# Appendix: The largest oxygen leak for oxide-free vapour doping

## Statement and conventions

A flat silicon surface is doped from antimony vapour carried in flowing argon at 1200 °C. A leak adds oxygen to the carrier gas. At the surface the oxygen is turned into silicon monoxide vapour,

$$2\,\mathrm{Si(s)}+\mathrm{O_2(g)}\rightarrow 2\,\mathrm{SiO(g)},$$

and the silicon stays bare as long as this vapour is too dilute to form solid oxide. This regime is called active oxidation. The result to be derived is that it persists while the oxygen pressure $p_\infty$ in the bulk gas satisfies

$$p_\infty<p_{\max}=\frac12\left(\frac{D_{\mathrm S}}{D_{\mathrm O}}\right)^{1/2}p^*. \qquad (1)$$

Here $D_{\mathrm O}$ and $D_{\mathrm S}$ are the diffusion coefficients of $\mathrm{O_2}$ and $\mathrm{SiO}$ in the carrier gas, and $p^*$ is the $\mathrm{SiO}$ pressure in equilibrium with solid $\mathrm{Si}$ and solid $\mathrm{SiO_2}$. The subscript s marks values in the gas at the surface, and $y$ is the distance from the surface into the gas. The oxygen flux $J_{\mathrm O}$ is counted positive towards the surface and the monoxide flux $J_{\mathrm S}$ positive away from it, both in moles of molecules per area and time.

The following premises are common to both derivations.

- The gas is ideal and isothermal, so that $c=p/RT$ for each species. $\mathrm{O_2}$ and $\mathrm{SiO}$ are dilute, and their diffusion coefficients are constant.
- The bulk gas contains no $\mathrm{SiO}$, and $\mathrm{SiO}$ does not react within the gas.
- $\mathrm{O_2}$ is the sole oxidant. The antimony vapour neither supplies nor binds oxygen.
- Silicon has unit activity, and the surface reaction $\mathrm{Si}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{SiO}$ is in local equilibrium.

**The stability condition.** Consider the formation of oxide from the monoxide, $2\,\mathrm{SiO(g)}\rightarrow\mathrm{Si(s)}+\mathrm{SiO_2(s)}$. With pure solids and a standard pressure $p^\circ$, its reaction Gibbs energy is

$$\Delta G=\Delta G^\circ-2RT\ln\frac{p_{\mathrm{S,s}}}{p^\circ}.$$

Since $\Delta G=0$ at $p_{\mathrm{S,s}}=p^*$, the standard term is $\Delta G^\circ=2RT\ln(p^*/p^\circ)$. Therefore

$$\Delta G=2RT\ln\frac{p^*}{p_{\mathrm{S,s}}}. \qquad (2)$$

Adding the surface reaction $2\,\mathrm{Si}+\mathrm{O_2}\rightarrow2\,\mathrm{SiO}$, for which $\Delta G=0$ by local equilibrium, gives $\mathrm{Si}+\mathrm{O_2}\rightarrow\mathrm{SiO_2}$. Direct oxidation thus has the same $\Delta G$ as (2). Neither path can form solid oxide when

$$p_{\mathrm{S,s}}<p^*. \qquad (3)$$

What remains is to find $p_{\mathrm{S,s}}$ from the transport of the two gases.

**The oxygen balance.** A bare surface stores no oxygen. Each $\mathrm{O_2}$ molecule brings two oxygen atoms and each $\mathrm{SiO}$ molecule removes one, so

$$J_{\mathrm S}=2J_{\mathrm O}. \qquad (4)$$

## First derivation: steady diffusion through two films

Each species is assigned a stagnant film between the surface and the well-mixed bulk. The film thickness is taken to be proportional to the square root of the diffusion coefficient, with the same factor $b$ for both species:

$$\delta_{\mathrm O}=b\,D_{\mathrm O}^{1/2},\qquad \delta_{\mathrm S}=b\,D_{\mathrm S}^{1/2}. \qquad (5)$$

In the steady state, with no reaction inside the film, $d^2c/dy^2=0$ and each concentration profile is linear. The oxygen pressure rises from $p_{\mathrm{O,s}}$ at the surface to $p_\infty$ at $y=\delta_{\mathrm O}$. This derivation takes the limit in which the equilibrium constant of the surface reaction is so large that $p_{\mathrm{O,s}}$ may be set to zero. The oxygen flux is then

$$J_{\mathrm O}=\frac{D_{\mathrm O}\,p_\infty}{RT\,\delta_{\mathrm O}}=\frac{D_{\mathrm O}^{1/2}\,p_\infty}{RT\,b}.$$

The monoxide pressure falls from $p_{\mathrm{S,s}}$ at the surface to zero at $y=\delta_{\mathrm S}$, which gives

$$J_{\mathrm S}=\frac{D_{\mathrm S}\,p_{\mathrm{S,s}}}{RT\,\delta_{\mathrm S}}=\frac{D_{\mathrm S}^{1/2}\,p_{\mathrm{S,s}}}{RT\,b}.$$

Insertion into the oxygen balance (4) removes $RT$ and $b$:

$$D_{\mathrm S}^{1/2}\,p_{\mathrm{S,s}}=2D_{\mathrm O}^{1/2}\,p_\infty,
\qquad
p_{\mathrm{S,s}}=2\left(\frac{D_{\mathrm O}}{D_{\mathrm S}}\right)^{1/2}p_\infty. \qquad (6)$$

The monoxide pressure at the surface is proportional to the bulk oxygen pressure. Condition (3) becomes

$$2\left(\frac{D_{\mathrm O}}{D_{\mathrm S}}\right)^{1/2}p_\infty<p^*,$$

and solving for $p_\infty$ gives (1).

## Second derivation: superposition of surface releases in a moving gas

This derivation uses no film. The gas flows parallel to the surface at uniform speed $u$ and first meets silicon at $x=0$. Diffusion along the flow is neglected, and the gas extends without limit in $y$. Each concentration then obeys

$$u\frac{\partial c}{\partial x}=D\frac{\partial^2c}{\partial y^2}.$$

With the contact time $t=x/u$ this becomes

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2}. \qquad (7)$$

**Response to one release.** Let one unit of a species per area enter the gas at the surface at time $t'$. With $\tau=t-t'$, the resulting concentration is

$$G(y,\tau)=\frac{1}{\sqrt{\pi D\tau}}\exp\!\left(-\frac{y^2}{4D\tau}\right). \qquad (8)$$

Differentiation gives

$$\frac{\partial G}{\partial\tau}=\left(\frac{y^2}{4D\tau^2}-\frac1{2\tau}\right)G=D\frac{\partial^2G}{\partial y^2},$$

so (8) satisfies (7). Its gradient vanishes at $y=0$ for $\tau>0$, so nothing more crosses the surface after the release. Its integral over $0<y<\infty$ is 1, as the released amount requires.

**Response to a varying flux.** Equation (7) is linear. A flux $j(t')$ into the gas therefore changes the surface concentration by the sum of the responses $G(0,t-t')$:

$$c_{\mathrm s}(t)=c_\infty+\frac1{\sqrt{\pi D}}\int_0^t\frac{j(t')}{\sqrt{t-t'}}\,dt'. \qquad (9)$$

For oxygen the flux into the gas is $-J_{\mathrm O}$, and for the monoxide it is $J_{\mathrm S}=2J_{\mathrm O}$ with $c_\infty=0$. Applying (9) to each species and multiplying by $\sqrt D$ yields

$$D_{\mathrm O}^{1/2}\left(c_{\mathrm{O},\infty}-c_{\mathrm{O,s}}\right)=\frac1{\sqrt\pi}\int_0^t\frac{J_{\mathrm O}(t')}{\sqrt{t-t'}}\,dt',$$

$$D_{\mathrm S}^{1/2}\,c_{\mathrm{S,s}}=\frac2{\sqrt\pi}\int_0^t\frac{J_{\mathrm O}(t')}{\sqrt{t-t'}}\,dt'.$$

The two integrals are the same, whatever the form of $J_{\mathrm O}(t')$. Eliminating them and multiplying by $RT$ gives, at every position along the surface,

$$p_{\mathrm{S,s}}=2\left(\frac{D_{\mathrm O}}{D_{\mathrm S}}\right)^{1/2}\left(p_\infty-p_{\mathrm{O,s}}\right). \qquad (10)$$

Because $p_{\mathrm{O,s}}\ge0$,

$$p_{\mathrm{S,s}}\le2\left(\frac{D_{\mathrm O}}{D_{\mathrm S}}\right)^{1/2}p_\infty .$$

If $p_\infty<p_{\max}$, the right-hand side is below $p^*$ and (3) holds. Condition (1) is therefore sufficient for a bare surface, even when some oxygen remains in the gas at the surface.

**The threshold.** Local equilibrium of $\mathrm{Si}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{SiO}$ makes $p_{\mathrm{O,s}}$ proportional to $p_{\mathrm{S,s}}^2$. Let $p_{\mathrm O}^*$ be its value at $p_{\mathrm{S,s}}=p^*$. By (10), $p_\infty$ increases with $p_{\mathrm{S,s}}$, and the surface reaches $p^*$ at

$$p_\infty=p_{\max}+p_{\mathrm O}^*.$$

In the limit of a large equilibrium constant, $p_{\mathrm O}^*\rightarrow0$ and the threshold is $p_{\max}$ itself.

## What each route assumes

The first derivation assumes steady films and the thickness law (5), and it sets the surface oxygen pressure to zero. It needs no velocity profile. The value of $b$ may vary along the surface, provided that at each place it is the same for both species.

The second derivation assumes uniform flow, no diffusion along the flow, an unbounded gas and silicon that begins at $x=0$. It does not assume a film thickness or a form for the oxygen flux. Setting $p_{\mathrm{O,s}}=0$ is needed there for the threshold to equal $p_{\max}$, but not for the sufficiency of (1).

The thickness law of the first route follows from the premises of the second. For $p_{\mathrm{O,s}}=0$ the oxygen profile that solves (7) is

$$c_{\mathrm O}=c_{\mathrm{O},\infty}\,\mathrm{erf}\!\left(\frac{y}{2\sqrt{D_{\mathrm O}t}}\right),
\qquad
J_{\mathrm O}=D_{\mathrm O}\left.\frac{\partial c_{\mathrm O}}{\partial y}\right|_{y=0}=c_{\mathrm{O},\infty}\sqrt{\frac{D_{\mathrm O}}{\pi t}}.$$

The equivalent film thickness is

$$\delta_{\mathrm O}=\frac{D_{\mathrm O}c_{\mathrm{O},\infty}}{J_{\mathrm O}}=\sqrt{\pi D_{\mathrm O}t}.$$

For the monoxide, (4) and (10) give $\delta_{\mathrm S}=D_{\mathrm S}c_{\mathrm{S,s}}/J_{\mathrm S}=\sqrt{\pi D_{\mathrm S}t}$. Both agree with (5) for $b=\sqrt{\pi x/u}$.

How do the straight profiles of the two films compare with the profiles in the moving gas? Both are plotted for $p_{\mathrm{O,s}}=0$ and the assumed diffusion coefficients $D_{\mathrm O}$ = 3.6 cm²/s and $D_{\mathrm S}$ = 2.5 cm²/s, with pressures divided by $p_\infty$ and distances by $\sqrt{D_{\mathrm O}t}$. For each species the two profiles share the pressure and the slope at the surface, but the film reaches the bulk value at a finite distance, while the moving gas approaches it gradually.

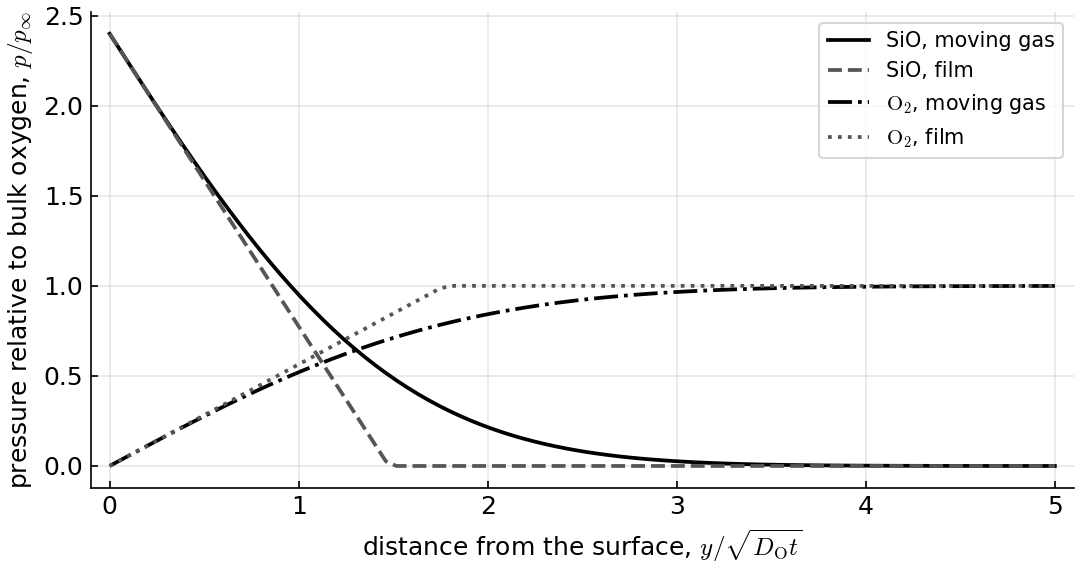

A different thickness law changes the result. If $\delta_i=b\,D_i^{\,n}$ for both species, the balance (4) reads $D_{\mathrm S}^{1-n}p_{\mathrm{S,s}}=2D_{\mathrm O}^{1-n}p_\infty$, and the limit becomes

$$p_{\max}^{(n)}=\frac12\left(\frac{D_{\mathrm S}}{D_{\mathrm O}}\right)^{1-n}p^*. \qquad (11)$$

Equation (1) is the case $n=1/2$. Films of equal thickness correspond to $n=0$.

## Application to a model doping furnace

The model furnace works at 1200 °C and a total pressure of 100000 Pa. Its transport and equilibrium parameters are assumed: $D_{\mathrm O}$ = 3.6 cm²/s, $D_{\mathrm S}$ = 2.5 cm²/s and $p^*$ = 40 Pa. The thickness law (5) and a vanishing surface oxygen pressure are also assumed. The numbers below belong to this model.

Equation (1) gives $p_{\max}$ = 16.7 Pa, which is an oxygen mole fraction of 1.67 × 10⁻⁴ in the bulk gas. With films of equal thickness, (11) would give the lower limit of 13.9 Pa.

**Leak ratio.** Let $r$ be the molar flow of leaking gas divided by the molar flow of carrier gas, the latter including the antimony vapour. The leaking gas is dry and has an assumed oxygen mole fraction $f$ = 0.21. It mixes completely with an oxygen-free carrier before reaching the silicon. The oxygen mole fraction after mixing is

$$X=\frac{f r}{1+r}.$$

It increases with $r$, so the largest permitted leak ratio follows from $X_{\max}=p_{\max}/P$, where $P$ is the total pressure:

$$r_{\max}=\frac{X_{\max}}{f-X_{\max}}. \qquad (12)$$

In the model $r_{\max}$ = 7.94 × 10⁻⁴. The silicon stays bare for leak ratios below this value.

**A reading below the limit.** Suppose the bulk oxygen pressure is 10 Pa. Equation (6) gives a monoxide pressure of 24 Pa at the surface, below $p^*$. By (2), the formation of oxide then has $\Delta G$ = 1.25 × 10⁴ J per mole of $\mathrm{SiO_2}$. The positive sign confirms that the surface remains in active oxidation.